## Exponential memory with $\tau=\alpha\gamma$

**Premises.** A classical coordinate $x$ of mass $m$ moves in

$$V(x)=-\tfrac12 m\omega_b^2x^2+\frac{m\omega_b^2}{3a}x^3 ,\qquad a>0 .$$

The barrier top is at $x=0$ and the well bottom at $x=a$, where $V''(a)=m\omega_b^2$ and $V(a)=-E_b$ with $E_b=m\omega_b^2a^2/6$. The system leaves the well towards negative $x$. Write $\beta=1/k_BT$. The generalized Langevin equation is

$$m\ddot x+V'(x)+m\int_0^t\gamma(t-t')\,\dot x(t')\,dt'=\xi(t),\qquad \gamma(t)=\frac{\gamma}{\tau}e^{-t/\tau},\quad \tau=\alpha\gamma ,$$

with Gaussian noise obeying $\langle\xi(t)\xi(t')\rangle=(m/\beta)\,\gamma(|t-t'|)$. The constant $\alpha$ is held fixed while $\gamma$ grows, and $\alpha\omega_b^2>1$. The transform convention is $\hat g(s)=\int_0^\infty\gamma(t)e^{-st}dt$, so that

$$\hat g(s)=\frac{\gamma}{1+\alpha\gamma s}.$$

The aim is to compare the Grote–Hynes rate with the escape rate of this same model as $\gamma\to\infty$.

## The Grote–Hynes plateau

The Grote–Hynes formula rests on the linearized motion at the barrier top and on thermal equilibrium in the well. It reads

$$k_{GH}=\frac{\lambda}{\omega_b}\,\frac{\omega_b}{2\pi}e^{-\beta E_b},\qquad \lambda^2+\lambda\hat g(\lambda)=\omega_b^2,\quad \lambda>0 .$$

Here

$$\lambda\hat g(\lambda)=\frac1\alpha\left(1-\frac1{1+\alpha\gamma\lambda}\right).$$

The left side of the equation for $\lambda$ increases with $\lambda$ from zero, so there is one positive root. It also increases with $\gamma$, so the root falls as $\gamma$ grows. For $\gamma\to\infty$ the root tends to

$$\lambda_\infty=\sqrt{\omega_b^2-1/\alpha},\qquad \sigma\equiv\frac{\lambda_\infty}{\omega_b}=\sqrt{1-\frac1{\alpha\omega_b^2}} .$$

Expanding once more in $1/\gamma$ gives $\lambda=\lambda_\infty+1/(2\alpha^2\gamma\lambda_\infty^2)+O(\gamma^{-2})$. Hence $k_{GH}$ decreases towards the nonzero plateau

$$k_\infty=\sigma\,\frac{\omega_b}{2\pi}e^{-\beta E_b},$$

and $k_{GH}>k_\infty$ at every finite $\gamma$.

## An equivalent model without memory

Let $\kappa=m/\alpha$ and introduce a variable $y$ with friction coefficient $m\gamma$, tied to $x$ by a spring:

$$H=\frac{p^2}{2m}+V(x)+\frac\kappa2(x-y)^2,\qquad \dot y=\frac{\kappa}{m\gamma}(x-y)+\eta(t),\qquad \langle\eta(t)\eta(t')\rangle=\frac{2}{\beta m\gamma}\delta(t-t').$$

The difference $x-y$ relaxes with time $m\gamma/\kappa=\alpha\gamma=\tau$. Solving for it gives

$$\kappa(x-y)=\kappa e^{-t/\tau}(x-y)_0+\kappa\int_0^te^{-(t-t')/\tau}\,[\dot x(t')-\eta(t')]\,dt' .$$

The term in $\dot x$ is the memory force, because $\kappa=m\gamma/\tau$. If $(x-y)_0$ is Gaussian with variance $1/(\beta\kappa)$, the remaining terms form a stationary noise with correlation $(\kappa/\beta)e^{-|t-t'|/\tau}$, as required. The two models are therefore equivalent.

For large $\gamma$ the variable $y$ is slow. At fixed $y$ the pair $(x,p)$ conserves $H$ and moves in the frozen potential $V_y(x)=V(x)+\frac\kappa2(x-y)^2$. Its stationary points solve $(\omega_b^2/a)x^2-\lambda_\infty^2x-y/\alpha=0$. With

$$\Lambda_y^2=\sqrt{\lambda_\infty^4+\frac{4\omega_b^2y}{a\alpha}},\qquad x_b(y)=\frac{a}{2\omega_b^2}\left(\lambda_\infty^2-\Lambda_y^2\right),\qquad s=x-x_b(y),$$

the frozen potential is again a cubic,

$$V_y=U_b(y)-\tfrac12m\Lambda_y^2s^2+\frac{m\omega_b^2}{3a}s^3 ,$$

for all $y$ that make the outer square root real and positive. Its maximum is $U_b(y)$ at $s=0$, and its well has depth $\Delta(y)=m a^2\Lambda_y^6/(6\omega_b^4)$.

Since $x_b$ is a stationary point of $V_y$, $U_b'(y)=\kappa(y-x_b)$. As $x_b$ decreases with $y$, $U_b$ is convex. Its minimum is $U_b(0)=0$, and with $x_b'(0)=-1/(\alpha\lambda_\infty^2)$ its curvature is

$$U_b''(0)=\kappa\left(1+\frac1{\alpha\lambda_\infty^2}\right)=\frac{\kappa}{\sigma^2}.$$

This identifies the plateau. The one-way thermal flux over the frozen barriers is

$$J_\infty=\int dy\,\frac{e^{-\beta U_b(y)}}\beta\simeq\frac{\sigma}{\beta}\sqrt{\frac{2\pi}{\beta\kappa}} ,$$

where $\simeq$ denotes leading order for $\beta E_b\to\infty$ at fixed $\sigma$. The population around the minimum $x=y=a$ of $H$, in the same unnormalized measure $e^{-\beta H}dx\,dp\,dy$, is

$$N\simeq e^{\beta E_b}\,\frac{2\pi}{\beta\omega_b}\sqrt{\frac{2\pi}{\beta\kappa}} .$$

The quotient $J_\infty/N$ is $k_\infty$. Thus the plateau equals transition-state theory with frozen $y$, which presumes that the states just below each frozen barrier are kept filled. The next sections test this presumption.

## Energy lost in one excursion

Without noise, $\dot H=-\kappa^2(x-y)^2/(m\gamma)$. Take the orbit that leaves the barrier top at $y=0$, turns in the well and returns. Since $\dot H$ carries a factor $1/\gamma$, the loss to first order in $1/\gamma$ follows from the orbit at zeroth order. At that order $y$ stays at zero, and the orbit is

$$x(t)=\frac{3a\sigma^2}{2}\,\mathrm{sech}^2\frac{\lambda_\infty t}{2},$$

as insertion in $\frac12\dot x^2=\frac12\lambda_\infty^2x^2-\omega_b^2x^3/(3a)$ confirms. Using $\int_{-\infty}^{\infty}\mathrm{sech}^4(z/2)\,dz=8/3$,

$$\int_{-\infty}^{\infty}x^2dt=\frac{9a^2\sigma^4}{4}\,\frac{8}{3\lambda_\infty}=\frac{6a^2\sigma^4}{\lambda_\infty}.$$

The loss in units of $k_BT$ is therefore

$$\delta=\frac{\beta m}{\alpha^2\gamma}\int_{-\infty}^{\infty}x^2dt
=36\,\beta E_b\,\sigma^3(1-\sigma^2)^2\,\frac{\omega_b}{\gamma},$$

where $ma^2=6E_b/\omega_b^2$ and $1/\alpha=\omega_b^2(1-\sigma^2)$ were used.

The same result follows from the friction spectrum. On the imaginary axis

$$\mathrm{Re}\,\hat g(i\omega)=\frac{\gamma}{1+\alpha^2\gamma^2\omega^2}\;\longrightarrow\;\frac{1}{\alpha^2\gamma\omega^2}\qquad(\omega\ne0).$$

The work done against friction along a prescribed orbit is $m\int\frac{d\omega}{2\pi}\,\mathrm{Re}\,\hat g(i\omega)\,|\hat v(\omega)|^2$, where $\hat v(\omega)=\int\dot x\,e^{-i\omega t}dt$. Since $|\hat v|^2=\omega^2|\hat x|^2$, Parseval's theorem returns $\frac{m}{\alpha^2\gamma}\int x^2dt$. The growth rate $\lambda$ samples $\hat g$ on the real axis, where $\hat g(\lambda)\to1/(\alpha\lambda)$ stays finite. The loss samples the real part on the imaginary axis, which vanishes as $1/\gamma$.

## An upper bound on the escape rate

Let $u=U_b(y)-H$ be the depth of a state below its frozen barrier. Let $G$ be the set of states inside the frozen wells, with $s>0$ and $u>0$. Let $A\subset G$ be the part with $u\ge u_A$, where $u_A=\Delta(0)/2$. Since $\Delta$ increases with $y$, $A$ contains the minimum of $H$ at $x=y=a$.

Define the escape rate by flux over population: states in $A$ are held at equilibrium, and states that leave $G$ are removed. A path to any more distant final region must first leave $G$, so placing the absorber farther out cannot raise the flux.

Write the stationary density as $e^{-\beta H}h$, with $h=1$ on $A$ and $h=0$ outside $G$. Assume that $h$ is regular enough for the partial integrations below. With

$$\mathcal L=\frac pm\partial_x-(\partial_xH)\partial_p,\qquad D=\frac1{\beta m\gamma},$$

the Fokker–Planck equation in $G\setminus A$ is

$$-e^{-\beta H}\mathcal Lh+D\,\partial_y\!\left(e^{-\beta H}\partial_yh\right)=0 .$$

Let $\varphi$ be any function with $\mathcal L\varphi=0$ and the same boundary values as $h$. Multiply by $\varphi$ and integrate. The first term vanishes, because $\varphi\mathcal Lh=\mathcal L(\varphi h)$ and the flow of $\mathcal L$ preserves $e^{-\beta H}dx\,dp$ and every surface of constant $u$ and $y$. The boundary term at $A$ is the outgoing flux $J$. Multiplying by $h$ instead gives a second relation, since $h\mathcal Lh=\frac12\mathcal L(h^2)$. Hence

$$J=D\!\int\! e^{-\beta H}\,\partial_y\varphi\,\partial_yh ,\qquad J=D\!\int\! e^{-\beta H}(\partial_yh)^2 ,$$

with integration over $x,p,y$. The Cauchy–Schwarz inequality gives

$$J\le D\,\mathcal E[\varphi],\qquad \mathcal E[\varphi]=\int e^{-\beta H}(\partial_y\varphi)^2\,dx\,dp\,dy .$$

Choose $\varphi=F(u)$ in $G$, with

$$F(u)=\frac{1-e^{-\beta u}}{1-e^{-\beta u_A}}\quad(u<u_A),\qquad F(u)=1\quad(u\ge u_A).$$

At fixed $x$ and $p$,

$$\partial_yu=\kappa(y-x_b)-\kappa(y-x)=\kappa s .$$

On the orbits of $V_y$ the area element is $dx\,dp=du\,dt$. With $W(u,y)=\oint s^2dt$ this yields

$$\mathcal E[\varphi]=\frac{\beta^2\kappa^2}{(1-e^{-\beta u_A})^2}\int dy\,e^{-\beta U_b(y)}\int_0^{\min(u_A,\Delta(y))}du\,e^{-\beta u}\,W(u,y).$$

Scaling $s$ by $a\Lambda_y^2/\omega_b^2$ and time by $1/\Lambda_y$ shows that

$$W(u,y)=\frac{a^2\Lambda_y^3}{\omega_b^4}\,w\!\left(\frac u{\Delta(y)}\right).$$

The function $w$ is continuous on $[0,1]$: near the barrier the part of the orbit with $s<\epsilon$ contributes at most of order $\epsilon^2/\Lambda_y$ to $W$, uniformly in small $u$. The homoclinic integral found above gives $w(0)=6$. Laplace's method at $u=0$, $y=0$ then gives

$$D\,\mathcal E[\varphi]\simeq\frac{\kappa^2W(0,0)}{m\gamma}\,\sigma\sqrt{\frac{2\pi}{\beta\kappa}}=\delta\,J_\infty ,$$

because $\beta\kappa^2W(0,0)/(m\gamma)=\delta$. The population $\int_Ge^{-\beta H}h$ is at least $\int_Ae^{-\beta H}\simeq N$. Therefore

$$\boxed{\,k\le\delta\,k_\infty\,[1+\epsilon_T]\,},\qquad \epsilon_T\to0\ \text{ as }\ \beta E_b\to\infty .$$

The correction $\epsilon_T$ does not depend on $\gamma$, since $\gamma$ enters the bound through the prefactor $D$ alone. The rate thus falls at least as fast as $1/\gamma$, while $k_{GH}$ stays above $k_\infty$.

## The rate falls as $1/\gamma$

It remains to show that the decay is no faster. Let $\mathcal E_{\min}$ be the infimum of $\mathcal E[\varphi]$ over the admissible $\varphi$.

**Limit of the flux.** The bound gives $\mathcal E[h]=J/D\le\mathcal E_{\min}$ for every $\gamma$. As $0\le h\le1$, a sequence $\gamma\to\infty$ has a subsequence along which $h$ and $\partial_yh$ converge weakly to some $h_*$ and $\partial_yh_*$. The boundary values survive this limit. For a smooth $\chi$ supported inside $G\setminus A$, the stationary equation gives

$$\left|\int e^{-\beta H}h\,\mathcal L\chi\right|=D\left|\int e^{-\beta H}\partial_y\chi\,\partial_yh\right|\le D\sqrt{\mathcal E[\chi]\,\mathcal E_{\min}}\to0 .$$

So $\mathcal Lh_*=0$, and $h_*$ is admissible. A quadratic norm cannot increase in a weak limit, hence

$$\mathcal E_{\min}\le\mathcal E[h_*]\le\liminf J/D\le\limsup J/D\le\mathcal E_{\min}.$$

It follows that $J/D\to\mathcal E_{\min}$, a number independent of $\gamma$.

**Positive lower bound.** An admissible $\varphi$ is constant on each closed orbit, so it is a function of $u$ and $y$, and $\partial_y\varphi=\kappa s\,\varphi_u+\varphi_y$. Minimizing the orbit integral over $\varphi_y$ gives

$$\oint(\kappa s\,\varphi_u+\varphi_y)^2dt\ge\kappa^2\varphi_u^2\,\widetilde W,\qquad \widetilde W=W-\frac{(\oint s\,dt)^2}{\oint dt}.$$

$\widetilde W$ is positive, since $s$ varies along the orbit. For $y$ near zero, $\Delta(y)>u_A$, and $\varphi$ rises from 0 to 1 between $u=0$ and $u=u_A$. The Cauchy–Schwarz inequality then gives

$$\int_0^{u_A}e^{\beta u}\,\widetilde W\varphi_u^2\,du\ge\left[\int_0^{u_A}\frac{e^{-\beta u}}{\widetilde W}du\right]^{-1}.$$

As $u\to0$ the period $\oint dt$ diverges. The integral $\oint s\,dt$ stays finite, because integrating the equation of motion over a period gives $\Lambda_y^2\oint s\,dt=(\omega_b^2/a)W$. So $\widetilde W\to W(0,y)$, and the right side tends to $\beta W(0,y)$ at low temperature. Integrating over $y$ near zero reproduces the upper estimate of $\mathcal E$. Both $\int_Ae^{-\beta H}$ and $\int_Ge^{-\beta H}$ are $\simeq N$, which fixes the population. Taking $\gamma\to\infty$ first and $\beta E_b\to\infty$ afterwards,

$$k\simeq\delta\,k_\infty\propto\frac1\gamma,\qquad \frac{k}{k_{GH}}\to0\quad(\gamma\to\infty).$$

The controlling process is diffusion in the depth $u$, driven by the slow variable $y$. Grote–Hynes theory describes the passage over the barrier but takes the supply of states at $u\approx0$ as given. That supply is proportional to $1/\gamma$.

## Illustration: a junction with an inductive shunt

A Josephson junction with critical current $I_c$, capacitance $C$ and bias current $I$ is shunted by a resistance $R$ in series with an inductance $L$. With flux $\Phi$ (the time integral of the voltage), flux quantum $\Phi_0=h/2e$, shunt current $I_s$ and Johnson noise voltage $v_n$,

$$C\ddot\Phi+I_c\sin\frac{2\pi\Phi}{\Phi_0}-I+I_s=0,\qquad L\dot I_s+RI_s=\dot\Phi+v_n .$$

Eliminating $I_s$ gives the kernel $C\gamma(t)=L^{-1}e^{-Rt/L}$. The correspondence is

$$m\to C,\qquad \gamma=\frac1{RC},\qquad \tau=\frac LR,\qquad \alpha=LC .$$

Lowering $R$ at fixed $L$ and $C$ is therefore the limit $\gamma\to\infty$ at fixed $\alpha$, and the condition $\alpha\omega_b^2>1$ reads $L>1/(C\omega_b^2)$.

Let $\theta_0=\sqrt{2(1-I/I_c)}$ and expand the junction potential to third order about the phase $\pi/2$. Measured from the barrier top towards the well, it is the cubic $V(x)$ with

$$a=\frac{\theta_0\Phi_0}{\pi},\qquad \omega_b^2=\frac{2\pi I_c\theta_0}{C\Phi_0},\qquad E_b=\frac{I_c\Phi_0}{3\pi}\theta_0^3 .$$

The model junction has $I_c=$ 100 µA, $I/I_c=$ 0.95, $C=$ 50 pF, $L=$ 40 pH and $T=$ 2 K. These give $\omega_b=$ 4.38 × 10¹⁰ s⁻¹, $\beta E_b=$ 25.1, $\alpha\omega_b^2=$ 3.84 and $\sigma=$ 0.860. The table lists the Grote–Hynes rate and the low-temperature form $\delta k_\infty$ of the upper bound, with $\epsilon_T$ set to zero.

| $R$ (mΩ) | $\gamma/\omega_b$ | $\lambda/\omega_b$ | $\delta$ | $k_{GH}$ (s⁻¹) | $\delta k_\infty$ (s⁻¹) |
|---|---|---|---|---|---|
| 5 | 91.2 | 0.861 | 0.427 | 0.0735 | 0.0314 |
| 1 | 456 | 0.860 | 0.0854 | 0.0735 | 0.00627 |
| 0.200 | 2280 | 0.860 | 0.0171 | 0.0734 | 0.00125 |

At the smallest resistance the Grote–Hynes rate exceeds this bound by a factor of 58.5.

The upper bound $k\le\delta k_\infty[1+\epsilon_T]$ is compared with the Grote–Hynes rate in the figure, which shows $\delta k_\infty$ and $k_{GH}$ against $\gamma/\omega_b$ as $R$ is varied, with $\omega_b=$ 4.38 × 10¹⁰ s⁻¹, $\beta E_b=$ 25.1 and $\alpha\omega_b^2=$ 3.84 held fixed. The Grote–Hynes rate stays almost level, while $\delta k_\infty$ falls as $1/\gamma$ and drops below it near $\gamma/\omega_b=$ 39.

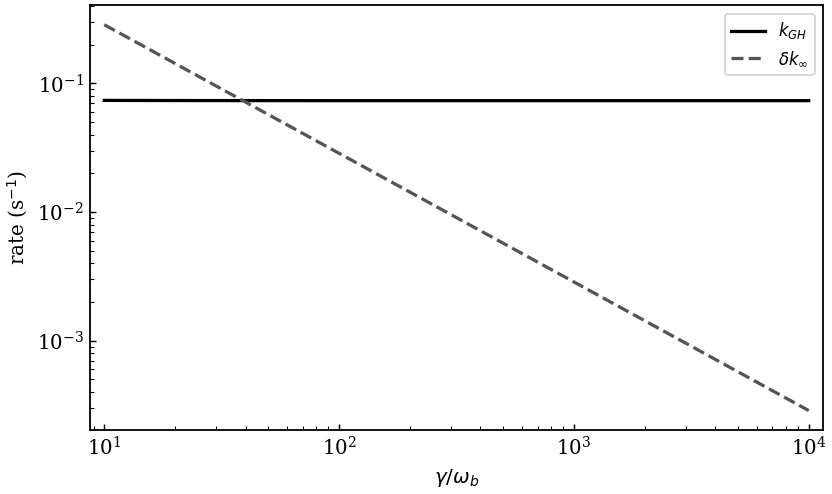

